# Depletion broadening of a cobalt deposit under a focused electron beam

## What I want to show

A stationary electron beam writes a cobalt spot from adsorbed cobalt carbonyl. The beam consumes adsorbate fastest at its centre, so growth there rises less than in proportion to the electron flux, and the deposit comes out wider than the beam. With no surface diffusion and a Gaussian beam, I want

$$
\varphi\equiv\frac{W}{w}=\sqrt{\log_2(2+\beta)},\qquad
\beta=\frac{\sigma f_0}{k},\qquad
k=\frac{sJ}{n_m}+\frac1\tau .
$$

Here $w$ is the full width at half maximum (FWHM) of the electron flux and $W$ is the FWHM of the deposit height.

The other symbols are:

- $f(r)$: electron flux at distance $r$ from the axis, in electrons per area and time, with peak $f_0$;
- $\sigma$: dissociation cross-section per incident electron;
- $J$: flux of precursor molecules onto the surface;
- $s$: sticking probability on an empty site;
- $n_m$: density of adsorption sites, each holding one molecule;
- $\tau$: mean residence time of a molecule before desorption, with the beam off;
- $v$: deposit volume left by one dissociation.

I write the beam as

$$
f(r)=f_0\,2^{-4r^2/w^2}=f_0e^{-u},\qquad u=\frac{4\ln2\;r^2}{w^2}.
$$

At $r=w/2$ this gives $f_0/2$, as the definition of $w$ requires. The variable $u$ is proportional to the area of the disc of radius $r$, which will be useful in the second route. I also write $q(r)=\sigma f(r)$ for the local dissociation rate of one adsorbed molecule.

My model of the carbonyl chemistry has one adsorbed species and one dissociation step. That step leaves the volume $v$ and reopens the site for adsorption. The quantities $J$, $s$, $n_m$, $\tau$, $\sigma$ and $v$ are the same at every point of the spot and constant in time. The deposit is thin enough to be treated as flat.

## Route A: surface balance and a half-height equation

**The balance.** Let $n(r,t)$ be the adsorbate density. Molecules stick at the rate $sJ$ times the empty fraction of sites, and they leave by desorption or by dissociation. With no diffusion, each point has its own balance:

$$
\frac{\partial n}{\partial t}=sJ\left(1-\frac{n}{n_m}\right)-\frac n\tau-qn
= sJ-(k+q)\,n .
$$

This shows why $sJ/n_m$ belongs in $k$ beside $1/\tau$. An extra molecule on the surface blocks a site and so lowers the sticking rate by $sJ/n_m$. A deviation of the coverage from its dark value therefore decays at the sum of both rates. This sum is the refresh rate.

**The steady state.** With the beam off, $q=0$ and the density settles at $n_d=sJ/k$. With the beam on, the stationary density is

$$
n_s(r)=\frac{sJ}{k+q(r)} .
$$

If the surface starts in its dark state, the solution of the balance is

$$
n(r,t)=n_s+(n_d-n_s)\,e^{-(k+q)t}.
$$

Since $k+q>0$, the density approaches $n_s$ at every radius.

**The growth law.** The height grows at the rate $G=vqn_s$, so

$$
G(r)=vsJ\,\frac{q(r)}{k+q(r)}
=vsJ\,\frac{\beta e^{-u}}{1+\beta e^{-u}} .
$$

For $q\ll k$, $G$ follows the electron flux. For $q\gg k$, it approaches the ceiling $vsJ$, at which every molecule that could stick to an empty surface is converted.

**Half height.** At the centre $G(0)=vsJ\,\beta/(1+\beta)$. Let $g=e^{-u}$ be the relative beam flux at the radius where $G$ has fallen to half of this. Then

$$
\frac{\beta g}{1+\beta g}=\frac{\beta}{2(1+\beta)} .
$$

I cancel $\beta$ and cross-multiply:

$$
2g(1+\beta)=1+\beta g
\quad\Longrightarrow\quad
g\,(2+\beta)=1
\quad\Longrightarrow\quad
g=\frac1{2+\beta}.
$$

The growth rate increases with $q$, and $q$ falls with radius, so there is one such radius. The deposit reaches half height where the beam has fallen to $1/(2+\beta)$ of its peak, instead of to $1/2$.

**The width.** At that radius $r=W/2$, and the beam profile gives

$$
2^{-4(W/2)^2/w^2}=2^{-W^2/w^2}=\frac{1}{2+\beta}.
$$

Taking the logarithm to base 2 gives $W^2/w^2=\log_2(2+\beta)$, and the positive root is the result. The volume $v$ has cancelled, since it scales the height at all radii alike.

## Route B: the life of one site and a flow in area

Here I start again without a balance for the density. I follow a single site through its history, count its dissociations, and then find the width by integrating a slope equation instead of solving for the half-height flux.

**One cycle.** A cycle starts when the site becomes empty. It contains an empty interval and an occupied interval.

*Empty interval.* Molecules arrive at the site at the rate $J/n_m$, and each sticks with probability $s$. For independent arrivals, successful sticking is a Poisson process of rate $k_a=sJ/n_m$. The mean empty time is

$$
T_e=\frac1{k_a}.
$$

*Occupied interval.* Two events compete to end it. Desorption has the constant rate $1/\tau$, and dissociation has the constant rate $q$. The probability that neither has happened by time $t$ is $e^{-(1/\tau+q)t}$. Integrating this survival probability gives the mean occupied time,

$$
T_o=\int_0^\infty e^{-(1/\tau+q)t}\,dt=\frac1{1/\tau+q}.
$$

The probability that the interval ends in dissociation is

$$
P=\int_0^\infty q\,e^{-(1/\tau+q)t}\,dt=\frac{q}{1/\tau+q}.
$$

**Counting deposits.** Successive cycles are independent and statistically identical, with a finite mean length. The renewal-reward theorem then gives the long-run number of dissociations per time as the mean number per cycle divided by the mean cycle length:

$$
\frac{P}{T_e+T_o}
=\frac{q}{1/\tau+q}\cdot\frac{k_a(1/\tau+q)}{k_a+1/\tau+q}
=\frac{k_a\,q}{k+q}.
$$

There are $n_m$ sites per area, and each event leaves the volume $v$. The growth rate is therefore $vn_mk_a\,q/(k+q)=vsJ\,q/(k+q)$.

**How the profile falls.** I measure growth by its fraction of the ceiling,

$$
y=\frac{G}{vsJ}=\frac{q}{k+q}.
$$

Moving outward, $q$ obeys $dq/du=-q$. The chain rule gives

$$
\frac{dy}{du}=\frac{k}{(k+q)^2}\,(-q)=-y(1-y).
$$

This is a logistic equation, with disc area in the place of time. An undepleted deposit would obey $dy/du=-y$. The factor $1-y$ slows the fall, and it has a direct meaning. The site is occupied for the fraction $T_o/(T_e+T_o)=k_a/(k+q)$ of the time, compared with $k_a/k$ in the dark. The ratio of these two is $k/(k+q)=1-y$. So $1-y$ is the local coverage relative to the dark coverage.

**From the centre to half height.** The profile starts at $y_0=\beta/(1+\beta)$ and reaches half height at $y_0/2$. Separating the logistic equation gives the distance in $u$ between the two:

$$
u_h=\int_{y_0/2}^{y_0}\frac{dy}{y(1-y)}
=\left[\ln\frac{y}{1-y}\right]_{y_0/2}^{y_0}
=\ln\frac{2-y_0}{1-y_0}.
$$

Now $1-y_0=1/(1+\beta)$ and $2-y_0=(2+\beta)/(1+\beta)$, so

$$
u_h=\ln(2+\beta).
$$

The definition of $u$ at $r=W/2$ gives $u_h=\ln2\;W^2/w^2$. Dividing by $\ln 2$ again yields $\varphi^2=\log_2(2+\beta)$.

**What the flow adds.** I can also integrate $d\ln y/du=-(1-y)$ from the centre to half height. The left side changes by $-\ln2$, hence

$$
\ln2=\int_0^{u_h}(1-y)\,du=u_h\,\langle 1-y\rangle,
\qquad
\varphi^2=\frac{u_h}{\ln 2}=\frac1{\langle 1-y\rangle}.
$$

Because $u$ is proportional to area, the brackets are an area average over the disc inside the half-height contour. The broadening in area, $W^2/w^2$, is the reciprocal of the mean relative coverage in that disc. This is the picture I want to keep: if the disc holds on average a quarter of its dark coverage, the deposit is twice as wide as the beam.

The same equation warns me against reading the width from the tip. At the centre $1-y_0=1/(1+\beta)$, so near the axis $G/G(0)\approx1-u/(1+\beta)$. A Gaussian matched to this curvature has the width $w\sqrt{1+\beta}$. That is too wide for every $\beta>0$, because

$$
2^{1+\beta}=2e^{\beta\ln2}>2+2\beta\ln2>2+\beta .
$$

The coverage recovers outward, and the flanks fall faster than the tip suggests.

## What each route assumes

**Both routes** use the following premises.

1. Molecules do not move along the surface. This lets me treat each radius, or each site, separately.
2. The dissociation rate follows the Gaussian, $q=\sigma f$. The dissociating electrons thus have the lateral profile of the beam, and $\sigma$ does not vary across it.
3. $J$, $s$, $n_m$ and $\tau$ are uniform. The gas supply is not depleted over the spot, and beam heating does not change the residence time from place to place.
4. One dissociation leaves the fixed volume $v$ and frees one site. The surface stays flat, so that height is growth rate times dwell time.

**Route A** assumes mean rate laws: sticking in proportion to the empty fraction, and loss in proportion to the density. It needs no statement about the order of events on a particular site. It also takes the density as stationary while the deposit grows. The time-dependent solution lets me check that premise. For a dwell time $t_d$ starting from dark coverage, integrating $vqn$ gives the height

$$
H=G\,t_d\left[1+\frac{y}{k t_d}\left(1-e^{-(k+q)t_d}\right)\right].
$$

The bracket exceeds 1 by less than $1/(kt_d)$ at every radius, so the stationary premise holds for $kt_d\gg1$.

**Route B** assumes a random history: independent cycles, electron hits that form a Poisson process, and an exponentially distributed residence time. It takes a long-run average in place of a stationary density, which a dwell of many cycles justifies. The empty intervals enter through their mean alone. Any independent, identically distributed empty intervals with mean $n_m/(sJ)$ therefore give the same growth law.

The residence time is different, for its distribution matters. Suppose each molecule would stay for exactly $\tau$ unless dissociated. Then $P=1-e^{-q\tau}$ and $T_o=(1-e^{-q\tau})/q$. For $k_a\tau\ll1$ the cycle length is nearly $1/k_a$, and growth is proportional to $1-e^{-q\tau}$. With $\beta=\sigma f_0\tau$, half height now lies where

$$
1-e^{-\beta g}=\frac{1-e^{-\beta}}2
\quad\Longrightarrow\quad
g=\frac1\beta\ln\frac{2}{1+e^{-\beta}},
$$

and $\varphi^2=-\log_2 g$ differs from $\log_2(2+\beta)$. At the $\beta$ of the example below, the fixed stay would give $\varphi=$ 2.59, against 2.50 for the exponential one. Route A contains the same premise in its term $n/\tau$, which gives every adsorbed molecule the same chance of leaving, whatever its age.

## Numbers for a cobalt carbonyl model

I take a beam current $I_b=$ 5 nA, a beam FWHM of 50 nm and a dwell of 100 ms. The precursor parameters are assumed, so the results belong to the model:

- $\sigma=$ 0.01 nm², assumed;
- $J=$ 2000 nm⁻² s⁻¹, assumed;
- $s=$ 0.5, assumed;
- $n_m=$ 2 nm⁻², assumed;
- $\tau=$ 1 ms, assumed;
- $v=$ 0.03 nm³, assumed.

**Peak flux.** The integral of the Gaussian over the surface is $f_0\pi w^2/(4\ln2)$, and it must equal $I_b/e$, where $e$ is the elementary charge. Hence

$$
f_0=\frac{4\ln2}{\pi w^2}\,\frac{I_b}{e},
$$

which is 1.10 × 10⁷ nm⁻² s⁻¹. At the centre the beam dissociates an adsorbed molecule at the rate $\sigma f_0=$ 1.10 × 10⁵ s⁻¹.

**Refresh.** Adsorption contributes $sJ/n_m=$ 500 s⁻¹ and desorption $1/\tau=$ 1000 s⁻¹. Together $k=$ 1500 s⁻¹.

**Width.** The ratio is $\beta=$ 73.4, so $\varphi=$ 2.50 and the deposit FWHM is 125 nm. The mean relative coverage inside the half-height contour is $1/\varphi^2=$ 0.160. The tip curvature would have suggested a width ratio of 8.63.

**Check of the premises.** For this dwell $1/(kt_d)=$ 0.00667. Solving for half height with the full $H$, start-up included, changes $\varphi$ by −0.075 percent. The peak height is 2.98 nm, less than a tenth of the beam width, which supports the flat-surface premise.

**Changing the current.** At fixed $w$, $\beta$ is proportional to $I_b$. The last column is the peak growth rate as a fraction of its ceiling $vsJ$.

| $I_b$ (nA) | $\beta$ | $W/w$ | $W$ (nm) | $G(0)/(vsJ)$ |
|---|---|---|---|---|
| 0.500 | 7.34 | 1.80 | 89.8 | 0.880 |
| 5 | 73.4 | 2.50 | 125 | 0.987 |
| 50 | 734 | 3.09 | 154 | 0.999 |

From the middle row to the last, ten times the current multiplies the peak growth rate by 1.012 and the width by 1.24. In this range of the model, extra current buys width rather than height.

As the current rises, the growth profile flattens just below its ceiling at the centre and its flank moves outward, while the relative beam profile stays the same. The curves show $G/(vsJ)$ for beam currents of 0.5, 5 and 50 nA, together with the relative flux $f/f_0$, against the distance $r$ from the axis. The beam FWHM is held at 50 nm, and the precursor parameters are those listed above.

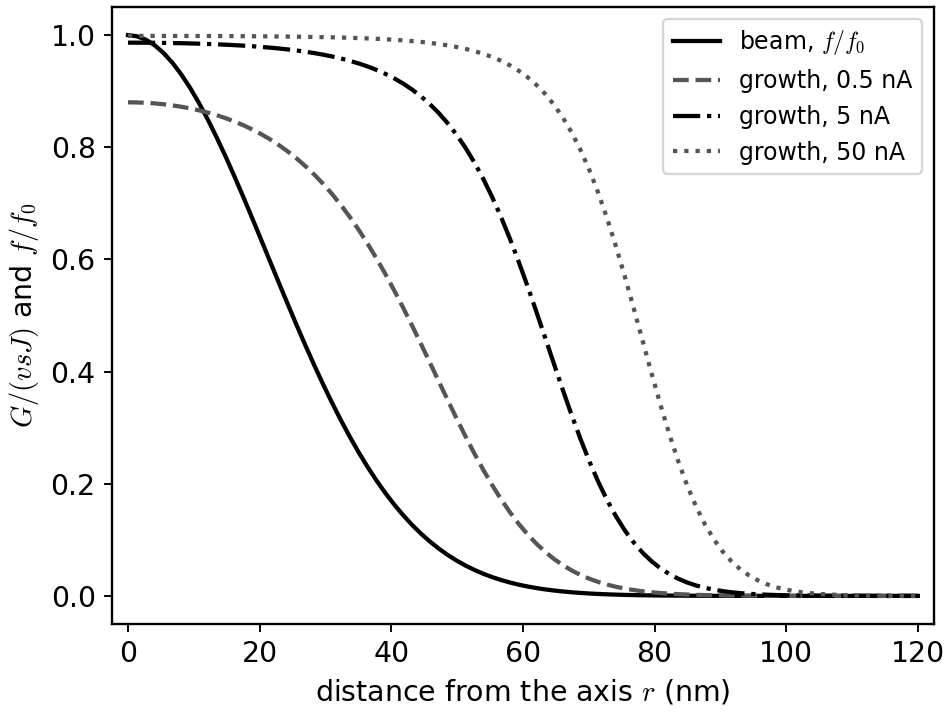

**Reading $\beta$ from a width.** Inverting the result gives $\beta=2^{\varphi^2}-2$. A small relative error in $\varphi$ is multiplied by

$$
\frac{d\ln\beta}{d\ln\varphi}=2\ln2\;\varphi^2\,\frac{2+\beta}{\beta},
$$

which is 8.88 here. An error of one percent in the width ratio becomes an error of about 8.9 percent in $\beta$. For weak depletion, $\varphi\approx1+\beta/(4\ln2)$, and the width tends to that of the beam as $\beta\to0$.